# How far can the epitaxial front go before random grains get in its way?

An amorphous silicon film lies on a Si (100) crystal and is held at 1100 K. Two processes compete for it. The crystal grows upward into the film, and randomly oriented grains nucleate inside the film. The task is to find the largest thickness $d$ that regrows epitaxially while the random fraction met by the front stays at or below a small value $\varepsilon$.

Cover the text below each **Predict** prompt until you have an answer of your own.

## The model and its conventions

- Time $t=0$ is the moment at which the film reaches 1100 K. The temperature is constant from then on.
- Height $z$ is measured upward from the original interface between crystal and amorphous film. The epitaxial front is flat and stands at $z=vt$ where no random grain blocks it.
- Random grains start as points and grow as balls with the same speed $v$. Growth stops where two crystalline regions meet.
- Nuclei appear independently of each other and uniformly in the amorphous volume. No nucleus forms before the incubation time $\tau$. From $\tau$ on, the rate per amorphous volume has the steady value $J$.
- The random fraction $f(d)$ is the probability that a point at height $d$ belongs to a random grain at time $d/v$, when an unblocked front arrives.
- The film has thickness $H\ge 2d$, so that its free surface plays no part until the last exercise.

The numbers belong to a model film with $H=$ 3000 nm and a tolerated fraction $\varepsilon=$ 0.01. Its kinetic parameters are assumed: $v=$ 1500 nm/s, $J=$ 10¹² cm⁻³ s⁻¹ and $\tau=$ 0.5 s.

## Step 1: Which nuclei can spoil a point?

Choose a point $P$ at height $d$. The front arrives there at $t=d/v$. A nucleus born at time $t'$ reaches $P$ by then if its distance from $P$ is at most

$$R(t')=v(t-t')=d-vt'.$$

The dangerous nuclei of birth time $t'$ therefore lie in a ball of radius $R(t')$ around $P$.

**Predict:** the front has already consumed the film up to height $vt'$. Does it cut a piece off this ball?

It does not. The lowest point of the ball has height $d-R(t')=vt'$, which is the height of the front at that moment. The ball touches the front from above, and its full volume $\tfrac{4\pi}{3}R^3$ counts.

Two further questions decide whether counting these nuclei suffices.

*Can the front stop a dangerous grain on its way to $P$?* At a time $t''$ between $t'$ and $t$, consider the point on the straight path at which the growing grain has arrived. Its remaining distance to $P$ is at most $v(t-t'')$, so its height is at least $d-v(t-t'')=vt''$. The path is never behind the front. If another random grain blocks the path, that grain was at the blocking point earlier and can reach $P$ no later. Following the earliest arrival at $P$ thus leads to a random grain.

*Can a random grain below $P$ hold back the front and still leave $P$ free?* Suppose a grain occupies a point at height $z<d$ on the vertical line below $P$ before the front arrives there, that is, before $z/v$. Growing upward, random material then reaches $P$ before $z/v+(d-z)/v=d/v$. So a point that no random grain has reached by $d/v$ has a clear column below it and joins the epitaxial crystal.

We may also add fictitious nuclei inside existing random grains, at the same rate per volume. By the triangle inequality, such a nucleus covers no point before the grain around it could do so. The nuclei counted in the balls then follow Poisson statistics. With $N$ as their expected number,

$$f=1-e^{-N}.$$

For small $N$ this becomes $f\simeq N$, so to first order in $\varepsilon$ the criterion is $N\le\varepsilon$.

**Predict:** $N$ is an integral over birth times. What are its limits? Write them down before you go on.

## A wrong attempt

**This attempt is wrong. One of its lines contains an error, and its final answer is false for the model above.**

(a) At birth time $t'$, the dangerous volume is $\tfrac{4\pi}{3}v^3(t-t')^3$.

(b) Nuclei form at the steady rate $J$ during the whole anneal, so

$$N_{\text{wrong}}=\int_0^{t}J\,\frac{4\pi}{3}v^3(t-t')^3\,dt'=\frac{\pi}{3}Jv^3t^4 .$$

(c) With $t=d/v$,

$$N_{\text{wrong}}=\frac{\pi J d^4}{3v}.$$

(d) Setting this equal to $\varepsilon$ gives

$$d_{\text{wrong}}=\left(\frac{3\varepsilon v}{\pi J}\right)^{1/4}.$$

For the model film, this is 346 nm.

## The symptom

**Predict:** at what time does the front reach $d_{\text{wrong}}$, and what has nucleated by then?

The front arrives at

$$t_{\text{wrong}}=\frac{d_{\text{wrong}}}{v},$$

which is 0.231 s. The incubation time is 0.5 s. The front passes the supposed limit before the first nucleus exists. The random fraction there is zero, whereas the attempt claims that it has just reached $\varepsilon$.

A second symptom needs no numbers. Let $J$ grow without bound. Then $d_{\text{wrong}}$ tends to zero. Yet during incubation the front advances by $v\tau$ through a film without any nuclei, whatever value the later rate has. A correct limit cannot lie below $v\tau$.

## The faulty line

**Predict:** which of the lines (a) to (d) must change?

Line (a) is geometry and holds for every birth time. Lines (c) and (d) are correct algebra applied to what they receive. The fault is in line (b), which applies the steady rate between $0$ and $\tau$, when the model has no nucleation.

These fictitious early nuclei also carry the greatest weight. The factor $(t-t')^3$ is largest at $t'=0$, because a grain born first would have the longest time to grow.

## The mended derivation

The rate is zero for $t'<\tau$ and $J$ for $t'\ge\tau$. For $t>\tau$ the integral starts at $\tau$:

$$N=\int_{\tau}^{t}J\,\frac{4\pi}{3}v^3(t-t')^3\,dt' .$$

**Predict:** substitute $s=t-t'$. What replaces $t^4$ in the earlier result?

The variable $s$ runs from $0$ to $t-\tau$, so

$$N=\frac{4\pi}{3}Jv^3\int_0^{t-\tau}s^3\,ds=\frac{\pi}{3}Jv^3(t-\tau)^4 .$$

Inserting $t=d/v$ gives

$$N(d)=\begin{cases}0, & d\le v\tau,\\[4pt] \dfrac{\pi J\,(d-v\tau)^4}{3v}, & d>v\tau.\end{cases}$$

Beyond $v\tau$ this function increases with $d$. The condition $N\le\varepsilon$ therefore sets an upper limit:

$$\boxed{\,d_{\max}=v\tau+\left(\frac{3\varepsilon v}{\pi J}\right)^{1/4}\,}$$

The first term is the distance covered during incubation. The second is the distance covered while nuclei form and grow. For $\tau=0$ the first term vanishes, and the formula of the wrong attempt becomes the correct one for that case.

**Check the units.** The ratio $v/J$ has the unit (length/time) × (volume × time), which is length⁴. Its fourth root is a length, as is $v\tau$.

**Check the small-fraction step.** Without the approximation $f\simeq N$, the condition $1-e^{-N}\le\varepsilon$ reads $N\le-\ln(1-\varepsilon)$. Replacing $\varepsilon$ by $-\ln(1-\varepsilon)$ in the boxed formula raises the model's limit by 0.43 nm.

## The size of the error

**Predict:** does the slip make the limit too small or too large, and by what length?

Subtracting the two results gives

$$d_{\text{wrong}}-d_{\max}=-v\tau .$$

The wrong limit is too pessimistic for every positive $\tau$. For the model film at 1100 K:

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Start of nucleation | 0 s | 0.5 s |
| Thickness limit | 346 nm | 1100 nm |
| Arrival of the front at that limit | 0.231 s | 0.731 s |

The slip discards 750 nm of permitted regrowth, or 68.4 % of the correct limit.

The error in the expected number of nuclei follows from the fourth power. At the correct limit, line (c) gives

$$\frac{N_{\text{wrong}}(d_{\max})}{\varepsilon}=\left(\frac{d_{\max}}{d_{\text{wrong}}}\right)^4,$$

which is 101. Through $f=1-e^{-N}$, the wrong count would predict a random fraction of 0.635 at a height where the model's fraction is 0.01 to first order.

Height $d$ is varied in the plot of the random fraction $f=1-e^{-N}$ from both counts, with $v=$ 1500 nm/s, $J=$ 10¹² cm⁻³ s⁻¹ and $\tau=$ 0.5 s held fixed. The mended curve stays at zero up to $v\tau$ and has barely left it at $d_{\max}$, where the wrong curve has already passed one half. Beyond $v\tau$ the mended curve repeats the start of the wrong one, shifted by $v\tau$.

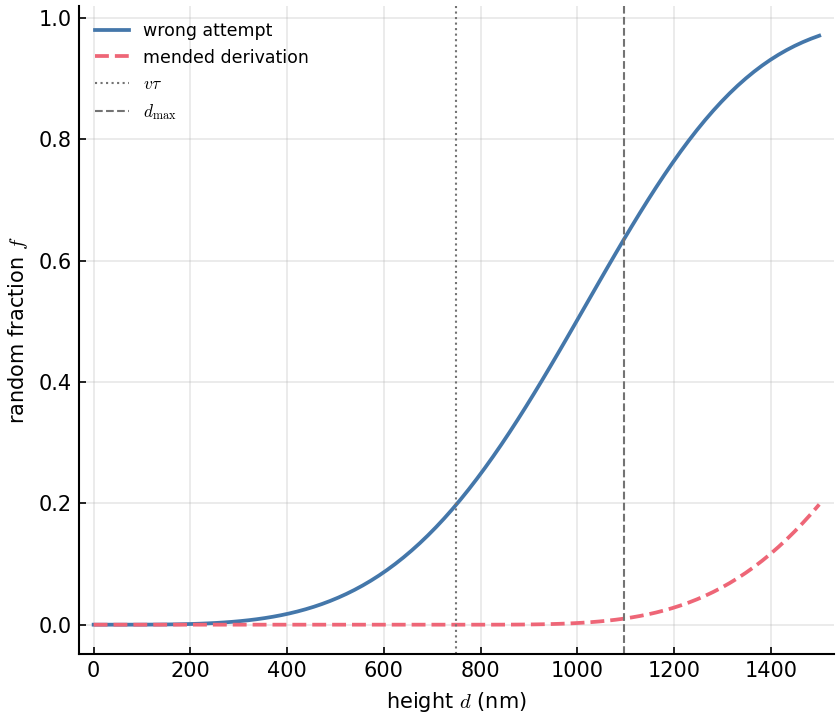

The film is thick enough for this calculation. The largest dangerous ball belongs to $t'=\tau$ and has its top at height $2d_{\max}-v\tau$, which is 1440 nm. This lies below the free surface at 3000 nm.

## Try it yourself

**1. The incubation time doubles, with $v$ and $J$ unchanged. What happens to the limit?**

The second term stays the same and the first doubles. The limit rises by the original $v\tau$, to 1850 nm.

**2. The steady rate falls by a factor of 16, with $v$ and $\tau$ unchanged. Does the limit double?**

The fourth root of 16 is 2, so the second term doubles. The incubation term does not change. The new limit is 1440 nm, less than twice the original limit.

**3. The amorphous layer now ends at height $d$, so that $P$ lies on its free surface. No extra nucleation takes place at that surface. What is the largest $d$ for which the random fraction in the surface plane stays at or below $\varepsilon$?**

Predict which part of each ball remains. The upper half lies outside the layer, and the lower half contains the nuclei that count. The expected number is halved:

$$N_{\text{surface}}=\frac{\pi J(d-v\tau)^4}{6v}.$$

Setting it equal to $\varepsilon$ gives

$$d_{\text{surface}}=v\tau+\left(\frac{6\varepsilon v}{\pi J}\right)^{1/4}.$$

With the same assumed parameters this is 1160 nm. The free surface multiplies the second term by $2^{1/4}$ and leaves the incubation term as it was.